# Parabolic spreading of an extrinsic delta layer

## Statement

A sheet of acceptors with dose $Q$ (atoms per area) lies at $x=0$ in an unbounded crystal and is annealed for a time $t$ at constant temperature. Let $C(x,t)$ be the acceptor concentration, $p$ the hole concentration, $n_i$ the intrinsic carrier concentration at the anneal temperature, and $D_i$ the acceptor diffusivity at $p=n_i$, without the field factor. In the extrinsic limit $C\gg n_i$,

$$C(x,t)=C_{\text{peak}}\left(1-\frac{x^2}{x_f^2}\right)\ \text{for } |x|<x_f,\qquad C=0\ \text{for } |x|\ge x_f,$$

$$x_f=\left(\frac{9QD_it}{n_i}\right)^{1/3},\qquad C_{\text{peak}}=\frac{3Q}{4x_f}.$$

The half-width $x_f$ grows as $t^{1/3}$, so doubling it takes eight times the anneal time. The full width at half maximum is $\sqrt2\,x_f$, because $C=C_{\text{peak}}/2$ at $x^2=x_f^2/2$.

## The diffusion equation

The premises are:

- All acceptors are mobile, singly ionised and negatively charged.
- Their diffusivity is $D=D_i\,p/n_i$, with $D_i$ and $n_i$ constant.
- Carriers obey Boltzmann statistics and are in local equilibrium, so $pn=n_i^2$, and the hole current vanishes.
- The crystal is locally neutral, so $p-n=C$.

Let $V_T=k_BT/q$, with $q$ the elementary charge. Zero hole current gives the field $E=V_T\,p_x/p$, where subscripts $x$ and $t$ denote derivatives. Negative ions drift against the field with mobility $D/V_T$, so their flux is

$$J=-D\left(C_x+\frac{C}{V_T}E\right)=-\frac{D_i}{n_i}\,(pC_x+Cp_x)=-\frac{D_i}{n_i}\,\frac{\partial (Cp)}{\partial x}.$$

Neutrality and $pn=n_i^2$ give $p=\tfrac12\left(C+\sqrt{C^2+4n_i^2}\right)$. Hence

$$J=-D_i\frac{p}{n_i}\,h\,C_x,\qquad h=1+\frac{C}{\sqrt{C^2+4n_i^2}}.$$

For $n_i/C\to0$ the hole concentration tends to $C$ and the field factor $h$ tends to 2. Using this limit wherever $C>0$, the continuity equation $C_t=-J_x$ becomes

$$C_t=k\,(C\,C_x)_x,\qquad k=\frac{2D_i}{n_i},\qquad C(x,0)=Q\,\delta(x).\tag{1}$$

Equation (1) is a porous-medium equation. It is understood in the weak sense: for every smooth test function $\varphi(x)$ of bounded support,

$$\frac{d}{dt}\int\varphi\,C\,dx=\frac k2\int\varphi''\,C^2\,dx.\tag{2}$$

Both proofs use a known theorem. Among non-negative integrable weak solutions that are bounded on every time interval excluding a neighbourhood of $t=0$, (1) has one and only one solution for a finite non-negative initial measure. Uniqueness in this class is Pierre's theorem.

## First derivation: scaling symmetry

**Reduction.** Let $C$ be the solution of (1). For any $\lambda>0$ define $\tilde C(x,t)=\lambda\,C(\lambda x,\lambda^3t)$. Both $\tilde C_t$ and $k(\tilde C\tilde C_x)_x$ acquire the factor $\lambda^4$, so $\tilde C$ also solves the equation. Its dose is $Q$, and its initial value is again $Q\delta(x)$. By uniqueness $\tilde C=C$. Choosing $\lambda=t^{-1/3}$ gives

$$C(x,t)=t^{-1/3}f(\eta),\qquad \eta=x\,t^{-1/3}.$$

Reflection $x\to-x$ also preserves the problem, so $f$ is even.

**Integration.** The two sides of (1) become

$$C_t=-\tfrac13t^{-4/3}(\eta f)',\qquad k(CC_x)_x=k\,t^{-4/3}(ff')'.$$

Equating them and integrating once gives

$$k\,ff'+\tfrac13\eta f=\text{constant},$$

where $ff'$ means $(f^2)'/2$. The left side is odd in $\eta$, so the constant is zero. Since $f$ is bounded, $(f^2)'$ is locally bounded, and therefore $f$ is continuous. Wherever $f>0$, division by $f$ gives $kf'=-\eta/3$, hence

$$f=A-\frac{\eta^2}{6k}.$$

**Support.** An interval on which $f>0$ cannot be infinite, because the parabola would become negative. At both ends of a finite interval $f=0$, so the ends satisfy $\eta^2=6kA$ and are $\pm\eta_f$ with $\eta_f^2=6kA$. There is thus one such interval, centred on zero.

**Dose.** Conservation of acceptors fixes $A$:

$$Q=\int_{-\eta_f}^{\eta_f}f\,d\eta=\frac43A\eta_f=\frac{2\eta_f^3}{9k},\qquad \eta_f^3=\frac{9kQ}{2}=\frac{9QD_i}{n_i}.$$

Since $x_f=\eta_ft^{1/3}$, this is the stated half-width. The peak is $C_{\text{peak}}=At^{-1/3}$, and $Q=\tfrac43A\eta_f=\tfrac43C_{\text{peak}}x_f$ gives the stated peak value. ∎

## Second derivation: an invariant family of polynomials

**Closure.** This route builds a solution directly in $x$ and $t$. Take

$$C=a(t)-b(t)\,x^2\ \text{for } |x|<x_f=\sqrt{a/b},\qquad C=0\ \text{elsewhere},$$

with $a,b>0$. Inside the support,

$$k(CC_x)_x=k(CC_{xx}+C_x^2)=-2kab+6kb^2x^2.$$

The right side contains the same powers of $x$ as $C$. The partial differential equation therefore reduces to

$$a'=-2kab,\qquad b'=-6kb^2.\tag{3}$$

**Edges.** Multiply the interior equation by $\varphi$ and integrate over $|x|<x_f$. The motion of the limits contributes nothing, because $C(\pm x_f,t)=0$. Two integrations by parts leave boundary terms proportional to $CC_x$ and $C^2$, which vanish there as well. The truncated parabola therefore satisfies (2), with no acceptors lost at its edges.

**Solution.** The conserved dose is

$$Q=\int_{-x_f}^{x_f}(a-bx^2)\,dx=\frac43\,a\,x_f=\frac43\,b\,x_f^3,$$

where $a=bx_f^2$ was used. For the profile to start as $Q\delta(x)$, its half-width must vanish at $t=0$, so $1/b\to0$ there. The second equation in (3) reads $(1/b)'=6k$, hence

$$b=\frac1{6kt},\qquad x_f^3=\frac{3Q}{4b}=\frac{9kQt}{2}=\frac{9QD_it}{n_i}.$$

The first equation in (3) also holds. From $a=3Q/(4x_f)\propto t^{-1/3}$ follows $a'/a=-1/(3t)$, which equals $-2kb$. The function constructed is non-negative, has dose $Q$, is bounded for $t$ away from zero, and contracts to $Q\delta(x)$ as $t\to0$. By uniqueness it is the solution of (1), with $C_{\text{peak}}=a=3Q/(4x_f)$. ∎

## Numbers for a model boron layer

Consider a model of a boron delta layer in silicon annealed at 900 °C, with dose 10¹⁴ cm⁻². The assumed parameters at this temperature are $D_i=$ 10⁻¹⁵ cm²/s and $n_i=$ 5 × 10¹⁸ cm⁻³. The results belong to this model.

| Anneal time (s) | $x_f$ (nm) | $C_{\text{peak}}$ (cm⁻³) | $C_{\text{peak}}/n_i$ |
|---|---|---|---|
| 1 | 5.65 | 1.33 × 10²⁰ | 26.6 |
| 10 | 12.2 | 6.17 × 10¹⁹ | 12.3 |
| 100 | 26.2 | 2.86 × 10¹⁹ | 5.72 |

After 10 s the full width at half maximum is 17.2 nm.

The formulas also give the time $t_*$ at which the calculated peak would fall to $n_i$. Setting $x_f=3Q/(4n_i)$ yields

$$t_*=\frac{3Q^2}{64\,n_i^2D_i},\qquad \frac{C_{\text{peak}}}{n_i}=\left(\frac{t_*}{t}\right)^{1/3}.$$

The premise $C_{\text{peak}}\gg n_i$ therefore requires $t\ll t_*$. Here $t_*=$ 18750 s.

Near the edges the parabola falls below $n_i$ even when the peak is extrinsic. With $u=\sqrt{1-n_i/C_{\text{peak}}}$, this happens for $|x|>ux_f$, and the fraction of the parabola's dose located there is

$$\int_u^1\frac32(1-s^2)\,ds=1-\frac{3u-u^3}{2}.$$

After 10 s this fraction is 0.25 %.

For how long does the part of the parabola below $n_i$ remain a small share of the dose? The plot shows this fraction against anneal time, with $Q=$ 10¹⁴ cm⁻², $D_i=$ 10⁻¹⁵ cm²/s and $n_i=$ 5 × 10¹⁸ cm⁻³ held fixed. It is still only 1.2 % after 100 s, but climbs steeply as $t$ approaches $t_*$, where the extrinsic premise fails.

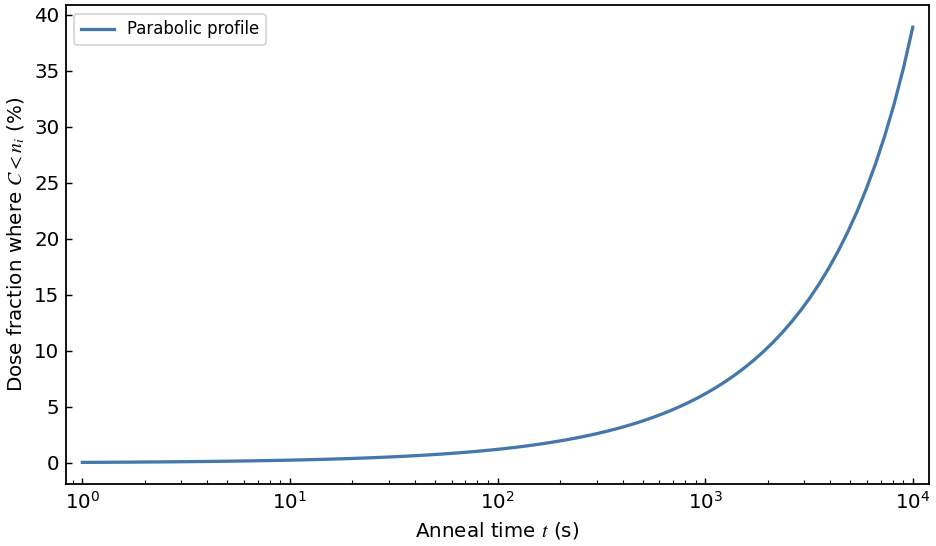

## What each route assumes

Both routes start from (1). They share its physical premises: full ionisation, local neutrality, Boltzmann carriers, $D\propto p$, the extrinsic limit, constant $D_i$ and $n_i$, an unbounded crystal and an initial sheet of zero thickness.

**The scaling route** assumes that a solution exists and is unique. It does not assume the profile's shape, its finite support or the exponent $1/3$. Uniqueness turns the symmetry of the problem into a symmetry of the solution, and integration then yields the parabola.

**The polynomial route** assumes a truncated parabola as a trial form. It does not assume a scaling law or the existence of a solution, since it constructs one. The exponent follows from (3) and the dose. Uniqueness enters at the end, to exclude any other solution with the same initial sheet.